Dear colleague,

A straight blister in your compressed chromium film lengthens at constant width. Its curved front then releases, on average per unit of newly debonded area, the energy
\begin{equation}
\bar G=\frac{h\sigma^2}{2E'}\left(1-\frac{\sigma_c}{\sigma}\right)^2 ,\qquad
\sigma_c=\frac{\pi^2}{12}\,E'\left(\frac{h}{b}\right)^2 .
\label{eq:result}
\end{equation}
Here $h$ is the film thickness, $b$ the half-width of the blister, $\sigma>\sigma_c$ the compressive stress in the bonded film and $E'=E/(1-\nu^2)$ the plane-strain modulus, with Young's modulus $E$ and Poisson's ratio $\nu$. I derive this from an energy balance, and then connect it with the energy release rate at the long sides.

\subsection*{Premises and conventions}

The $x$ axis runs along the blister in the direction of advance, $y$ runs across it, and the sides lie at $y=\pm b$. The displacements from the bonded state are $u$ along $x$, $v$ along $y$, and $w$ away from the substrate. Tensile stress is positive, so the bonded film has $\sigma_{xx}=\sigma_{yy}=-\sigma$ with $\sigma>0$. The premises are these.

\begin{enumerate}
\item The film is homogeneous, isotropic and linearly elastic. Its initial stress is equibiaxial and uniform through the thickness. It obeys von K\'arm\'an plate theory: slopes are small, and their squares are kept in the membrane strain.
\item The substrate is rigid. The bonded film therefore does not move, and the debonded film is clamped along its edge, where $u=v=w=0$ and the slope of $w$ vanishes.
\item The debonded film carries no pressure and does not touch the substrate, so $w>0$ inside a buckled blister.
\item Growth is quasi-static. The front and its surrounding fields move along $x$ without changing shape, while the sides behind the front stay at rest. Far behind the front the fields do not depend on $x$; far ahead the film is bonded and flat.
\end{enumerate}

An energy release rate $G$ is the decrease of elastic energy per unit of newly debonded area, since the rigid clamping lets no external load do work.

\subsection*{What the average over the front means}

Let the front be the curve $x=a+f(y)$, where $a$ grows as the blister advances. An element $ds$ of the front, whose normal makes the angle $\theta$ with the $x$ axis, moves forward along its normal by $\cos\theta\,\delta a$. It debonds the area $\cos\theta\,ds\,\delta a=dy\,\delta a$. The energy released by the whole front is thus
\begin{equation}
-\delta U=\delta a\int_{-b}^{b}G(y)\,dy=2b\,\bar G\,\delta a,\qquad
\bar G=\frac{1}{2b}\int_{-b}^{b}G(y)\,dy .
\label{eq:avg}
\end{equation}
The average is taken over the transverse coordinate $y$, and not over arc length. This weighting makes $\bar G$ independent of the front's shape, as the next step shows.

Let $\ell(x-a)$ be the elastic energy per unit length of the strip $|y|<b$. By premise 4 it depends on $x-a$ alone. It tends to $\ell_b$ far behind the front and to $\ell_f$ far ahead. Take two fixed cross-sections, $x_1$ far behind and $x_2$ far ahead. The energy between them changes at the rate
\begin{equation}
\frac{dU}{da}=\frac{d}{da}\int_{x_1}^{x_2}\ell(x-a)\,dx
=\ell(x_1-a)-\ell(x_2-a)=\ell_b-\ell_f .
\label{eq:translate}
\end{equation}
At both cross-sections the displacements have reached their limits and do not change with $a$, so no work passes through them. Outside the strip the film is bonded and its energy is constant. Comparing (\ref{eq:avg}) with (\ref{eq:translate}) gives
\begin{equation}
\bar G=\frac{\ell_f-\ell_b}{2b} .
\label{eq:balance}
\end{equation}
The complicated fields at the curved front have dropped out. What remains is to find the energy of a straight, buckled section.

\subsection*{The straight section}

Far behind the front, $u$, $v$ and $w$ depend on $y$ alone, and a prime on them denotes $d/dy$. The added membrane strains are
\begin{equation}
\varepsilon_{xx}=0,\qquad \gamma_{xy}=u',\qquad
\varepsilon_{yy}=v'+\frac{1}{2}w'^2 .
\end{equation}
Equilibrium along $x$ requires a constant shear stress, hence $u''=0$. With $u(\pm b)=0$ this gives $u=0$. Equilibrium along $y$ requires $\sigma_{yy}$ to be constant; call it $-S$. For a thin film with $\varepsilon_{xx}=0$, Hooke's law in plane stress reads
\begin{equation}
-S=-\sigma+E'\left(v'+\frac{1}{2}w'^2\right).
\label{eq:hooke}
\end{equation}
Average this over the width, and write $\langle\cdot\rangle$ for $(2b)^{-1}\int_{-b}^{b}\cdot\;dy$. The term in $v'$ vanishes because $v(\pm b)=0$, so
\begin{equation}
\sigma-S=\frac{E'}{2}\langle w'^2\rangle .
\label{eq:stretch}
\end{equation}

Equilibrium normal to the film, with the bending stiffness $D=E'h^3/12$, is
\begin{equation}
D\,w''''+S h\,w''=0,\qquad w(\pm b)=w'(\pm b)=0 .
\label{eq:plate}
\end{equation}
Multiply by $w$ and integrate by parts. The clamped ends remove all boundary terms, and
\begin{equation}
D\langle w''^2\rangle=S h\,\langle w'^2\rangle .
\label{eq:virial}
\end{equation}
A buckled film therefore has $S>0$. Put $k^2=Sh/D$. The general solution of (\ref{eq:plate}) is a sum of an even part, $c_0+c_2\cos ky$, and an odd part, $c_1y+c_3\sin ky$. Each part must satisfy the clamping by itself. A nonzero even part requires $\sin kb=0$; a nonzero odd part requires $\tan kb=kb$. These conditions exclude each other for $kb>0$. An odd solution changes sign, which premise 3 forbids. The even solutions have $kb=n\pi$ with $n=1,2,\dots$ and are proportional to $\cos(n\pi y/b)-\cos n\pi$. For $n\ge2$ this expression returns to zero at $y=b(n-2)/n$, inside the blister, which premise 3 also forbids. Hence $n=1$, and
\begin{equation}
w=\frac{A}{2}\left(1+\cos\frac{\pi y}{b}\right),\qquad
S=\frac{\pi^2D}{b^2h}=\frac{\pi^2}{12}E'\left(\frac{h}{b}\right)^2=\sigma_c ,
\label{eq:mode}
\end{equation}
where $A$ is the height of the crest. The transverse stress in the buckled film stays at $-\sigma_c$, whatever the stress $\sigma$ in the bonded film.

The height follows from (\ref{eq:stretch}). Since $\langle\sin^2(\pi y/b)\rangle=1/2$, the mean square slope is $\langle w'^2\rangle=\pi^2A^2/(8b^2)$, and
\begin{equation}
\sigma-\sigma_c=\frac{\pi^2E'A^2}{16\,b^2},\qquad
A=\frac{4b}{\pi}\sqrt{\frac{\sigma-\sigma_c}{E'}} .
\label{eq:height}
\end{equation}
A real, nonzero height requires $\sigma>\sigma_c$. At fixed $\sigma$, buckling sets in at the half-width $b_0$ for which $\sigma_c=\sigma$:
\begin{equation}
b_0=\frac{\pi h}{2\sqrt3}\sqrt{\frac{E'}{\sigma}} .
\label{eq:onset}
\end{equation}

\subsection*{The energy released}

First consider the membrane energy. Its density changes by $\sigma_{xx}\,d\varepsilon_{xx}+\sigma_{yy}\,d\varepsilon_{yy}$, and the first term vanishes because $\varepsilon_{xx}$ remains zero. By (\ref{eq:hooke}) the transverse strain is uniform and has the value $e=(\sigma-\sigma_c)/E'$. Per unit area, the membrane energy changes by
\begin{equation}
h\int_0^{e}(-\sigma+E'\varepsilon)\,d\varepsilon
=h\left(-\sigma e+\frac{E'e^2}{2}\right)
=-\frac{h}{2E'}\left(\sigma^2-\sigma_c^2\right).
\label{eq:membrane}
\end{equation}

Next consider bending. The bending strain is linear in the distance from the midplane. Its product with the uniform membrane stress integrates to zero through the thickness, so the bending energy simply adds. With (\ref{eq:virial}), (\ref{eq:stretch}) and $S=\sigma_c$ it is, per unit area,
\begin{equation}
\frac{D}{2}\langle w''^2\rangle=\frac{\sigma_c h}{2}\langle w'^2\rangle
=\frac{h}{E'}\,\sigma_c(\sigma-\sigma_c).
\label{eq:bending}
\end{equation}

The net release per unit area is the membrane energy lost minus the bending energy gained:
\begin{equation}
\frac{\ell_f-\ell_b}{2b}
=\frac{h}{2E'}\left[\sigma^2-\sigma_c^2-2\sigma_c(\sigma-\sigma_c)\right]
=\frac{h}{2E'}(\sigma-\sigma_c)^2 .
\label{eq:release}
\end{equation}
By (\ref{eq:balance}) this is $\bar G$, and taking out the factor $\sigma^2$ gives (\ref{eq:result}).

Two consequences follow. For $b\to\infty$ the critical stress vanishes and $\bar G$ tends to $G_0=h\sigma^2/(2E')$. The bonded film stores the biaxial energy $(1-\nu)h\sigma^2/E$ per unit area, so this limit is the fraction $(1+\nu)/2$ of the stored energy. The remainder stays in the film because its strain along the blister is not relaxed.

The second consequence concerns your profile measurements. Inserting (\ref{eq:height}) into (\ref{eq:release}) eliminates the stress:
\begin{equation}
\bar G=\frac{\pi^4}{512}\,E'h\left(\frac{A}{b}\right)^4 .
\label{eq:profile}
\end{equation}
Within the premises, the crest height and half-width of the straight section determine $\bar G$ once $E'$ and $h$ are known. A relative error in $A/b$ enters $\bar G$ fourfold to first order.

\subsection*{The long sides}

Now let a straight section widen symmetrically, from $b$ to $b+\delta b$, at fixed $\sigma$. Each side debonds the area $\delta b$ per unit length, and each has the energy release rate $G_s$. The total energy released per unit length since the flat state is $2b\,\bar G(b)$, where $\bar G(b)$ is the function in (\ref{eq:result}). Hence $2G_s\,\delta b=\delta(2b\,\bar G)$. From $\sigma_c\propto b^{-2}$ we have $b\,d\sigma_c/db=-2\sigma_c$, and therefore
\begin{equation}
G_s=\frac{d(b\bar G)}{db}
=\frac{h}{2E'}\left[(\sigma-\sigma_c)^2+4\sigma_c(\sigma-\sigma_c)\right]
=\frac{h}{2E'}(\sigma-\sigma_c)(\sigma+3\sigma_c)
\label{eq:side}
\end{equation}
for $b>b_0$. For $b<b_0$ the debonded film stays flat with its initial stress, and widening releases nothing: $G_s=0$.

Integrate (\ref{eq:side}) from onset to the final half-width. The lower limit contributes nothing, because $\bar G(b_0)=0$. This gives
\begin{equation}
\bar G(b)=\frac{1}{b}\int_{b_0}^{b}G_s(b')\,db'
=\frac{1}{b}\int_0^{b}G_s(b')\,db' .
\label{eq:widthavg}
\end{equation}
The front average equals the side energy release rate averaged over the full half-width. The range below onset enters with the value zero, but it counts in the divisor. Dividing the integral by $b-b_0$ instead would give a result too large by the factor $b/(b-b_0)$.

The two rates at the same width have the ratio
\begin{equation}
\frac{G_s}{\bar G}=\frac{\sigma+3\sigma_c}{\sigma-\sigma_c}>1 .
\label{eq:ratio}
\end{equation}
This restricts the interface. During quasi-static advance, $G(y)$ equals the local fracture energy along the moving front, so $\bar G$ is the mean fracture energy there. Sides at rest require a fracture energy of at least $G_s$. A blister that advances at constant width thus needs a side fracture energy larger than the front mean by at least the factor (\ref{eq:ratio}). A single fracture energy for all parts of the edge is incompatible with premise 4.

The inequality (\ref{eq:ratio}) between the side rate and the front average appears below as the gap between two curves. Both rates are divided by $G_0$ and plotted from the onset of buckling against $b/b_0$, with $\sigma$, $h$ and $E'$ held fixed, so that $\sigma_c/\sigma=(b_0/b)^2$. The side rate rises above $G_0$, passes through a maximum and then falls back towards $G_0$, while the front average approaches the same limit from below.

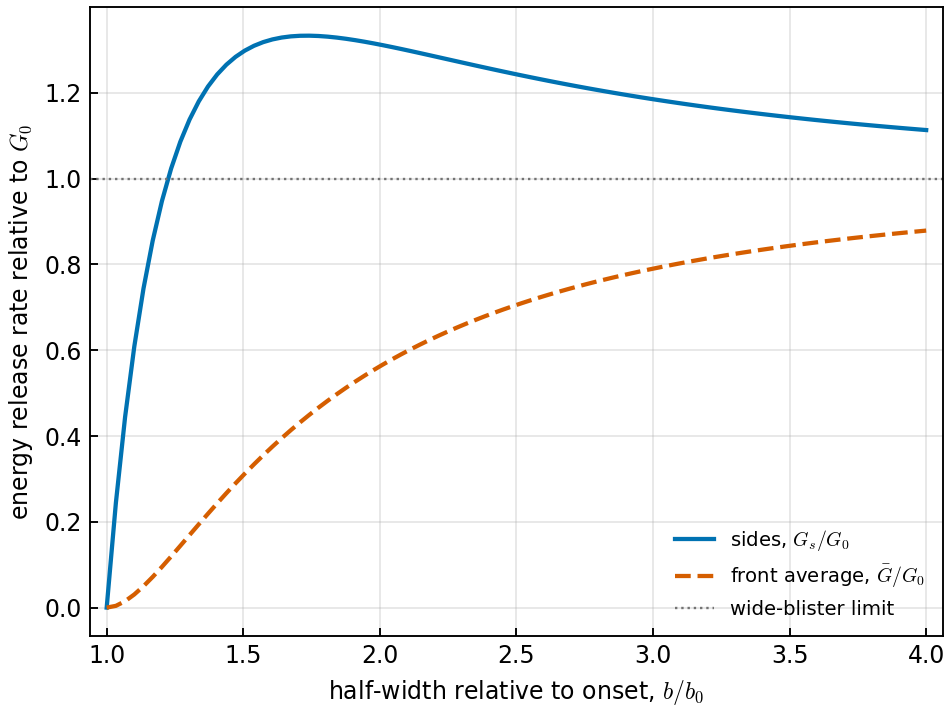

\subsection*{Chromium on a glass mask blank}

Take a chromium film of thickness $h=100$ nm under a compressive stress $\sigma=1.5$ GPa, with a straight blister of half-width $b=3000$ nm. The glass enters as the rigid substrate of premise 2. For the film I assume an isotropic model solid whose longitudinal modulus $M$ and shear modulus $\mu$ equal the compiled room-temperature constants of chromium, $C_{11}=339.8$ GPa and $C_{44}=99$ GPa (listed by D. N. Blaschke). In an isotropic solid
\begin{equation}
\mu=\frac{E}{2(1+\nu)},\qquad
M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)},\qquad
\frac{M-\mu}{M}=\frac{1}{2(1-\nu)} .
\end{equation}
Multiplying the last expression by $4\mu$ gives the plane-strain modulus,
\begin{equation}
E'=\frac{4\mu(M-\mu)}{M}=281\ \mathrm{GPa}.
\end{equation}

Equation (\ref{eq:onset}) puts the onset of buckling at $b_0=1240$ nm, below the half-width of the blister. The critical stress is $\sigma_c=0.256$ GPa, so $\sigma_c/\sigma=0.171$. The crest height from (\ref{eq:height}) is $A=254$ nm. The largest slope, $\pi A/(2b)$, is 0.133, and its square is 0.0177.

The wide-blister limit is $G_0=0.401$ J/m$^2$. With the factor for the finite width, the front average is
\begin{equation}
\bar G=G_0\left(1-\frac{\sigma_c}{\sigma}\right)^2
=0.276\ \mathrm{J/m^2}.
\end{equation}
At the sides, (\ref{eq:side}) gives $G_s=0.503$ J/m$^2$. For this model film to debond at constant width, the interface at the sides must therefore have at least 1.82 times the mean fracture energy met by the advancing front.